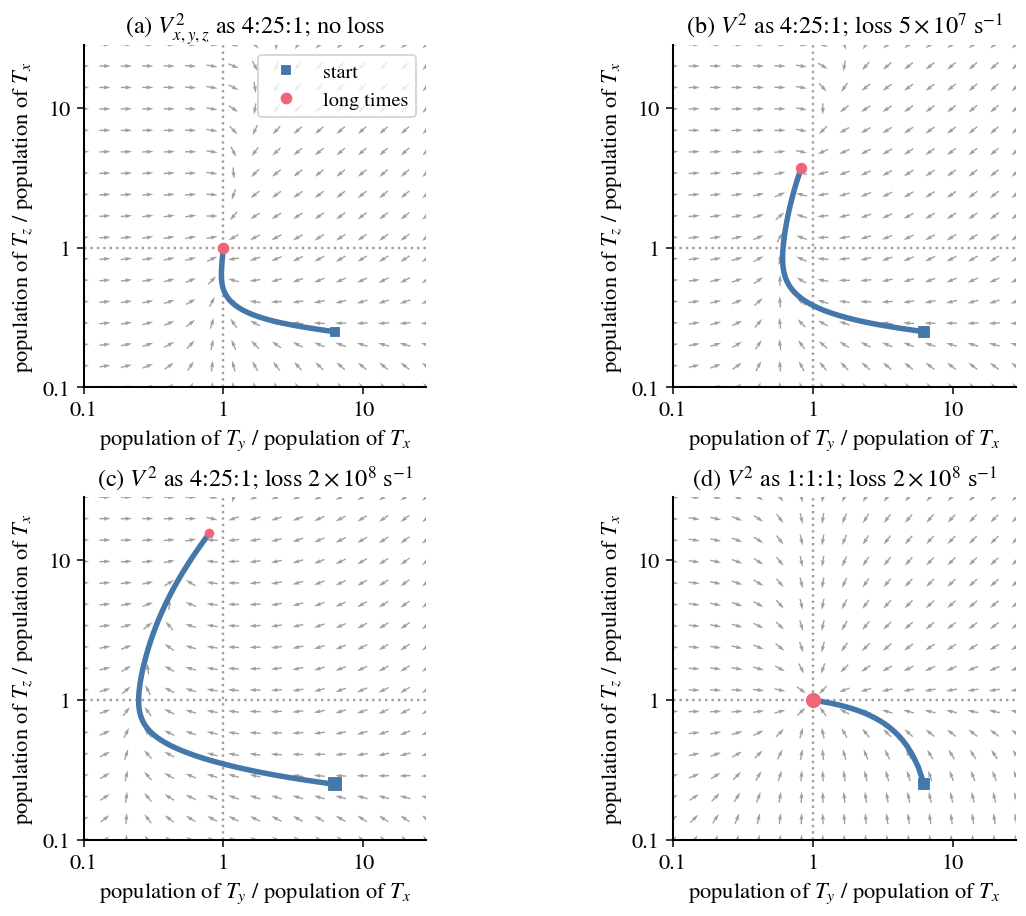

When one triplet sublevel holds nearly all the surviving population, it is usually expected to supply nearly all the reverse intersystem crossing too. The end point of panel (c) lets you check this.

The curves come from rate equations for a model emitter at 300 K. Each sublevel exchanges population only with the singlet S, which also decays by other routes at the stated loss rate. There is no spin relaxation between sublevels.

**Readings.** The red dot in (c) lies at $p_y/p_x = 0.80 \pm 0.05$ and $p_z/p_x = 16 \pm 2$, where $p_k$ is the population of $T_k$. Thus $T_z$ holds $16/17.8 \approx 90\%$ of the triplet population and $T_y$ only about 4.5%.

**Return flow.** The return rate constant of each sublevel is proportional to its squared coupling $V_k^2$, so the panel title supplies the weights. The share of the flow into S that comes from $T_y$ is

$$
f_y=\frac{25\,(0.80)}{4+25\,(0.80)+16}=\frac{20}{40}=0.50 .
$$

Pushing both readings to their limits in opposite directions gives 0.46 and 0.54, so $f_y = 0.50 \pm 0.04$. The nearly empty sublevel carries half the return flow, more than the 40% from $T_z$.

**Why $T_y$ does not run dry.** The couplings that empty the sublevels also refill them. In this model S crosses to the triplet at $2.77\times10^8\ \mathrm{s^{-1}}$, against a loss of $2\times10^8\ \mathrm{s^{-1}}$. A molecule reaching S therefore crosses back with probability $2.77/4.77 = 0.58$, and $25/30$ of those crossings lead to $T_y$. About 48% of all arrivals in S are thus sent to $T_y$, which soon returns them. $T_z$ is the reservoir, but much of its population passes through $T_y$ before it is lost.

Repeat the estimate with the red dot in (b): at the lower loss, the share from $T_y$ rises to nearly three quarters. A late-time population ratio therefore has to be weighted by the couplings before it says which sublevel feeds the singlet.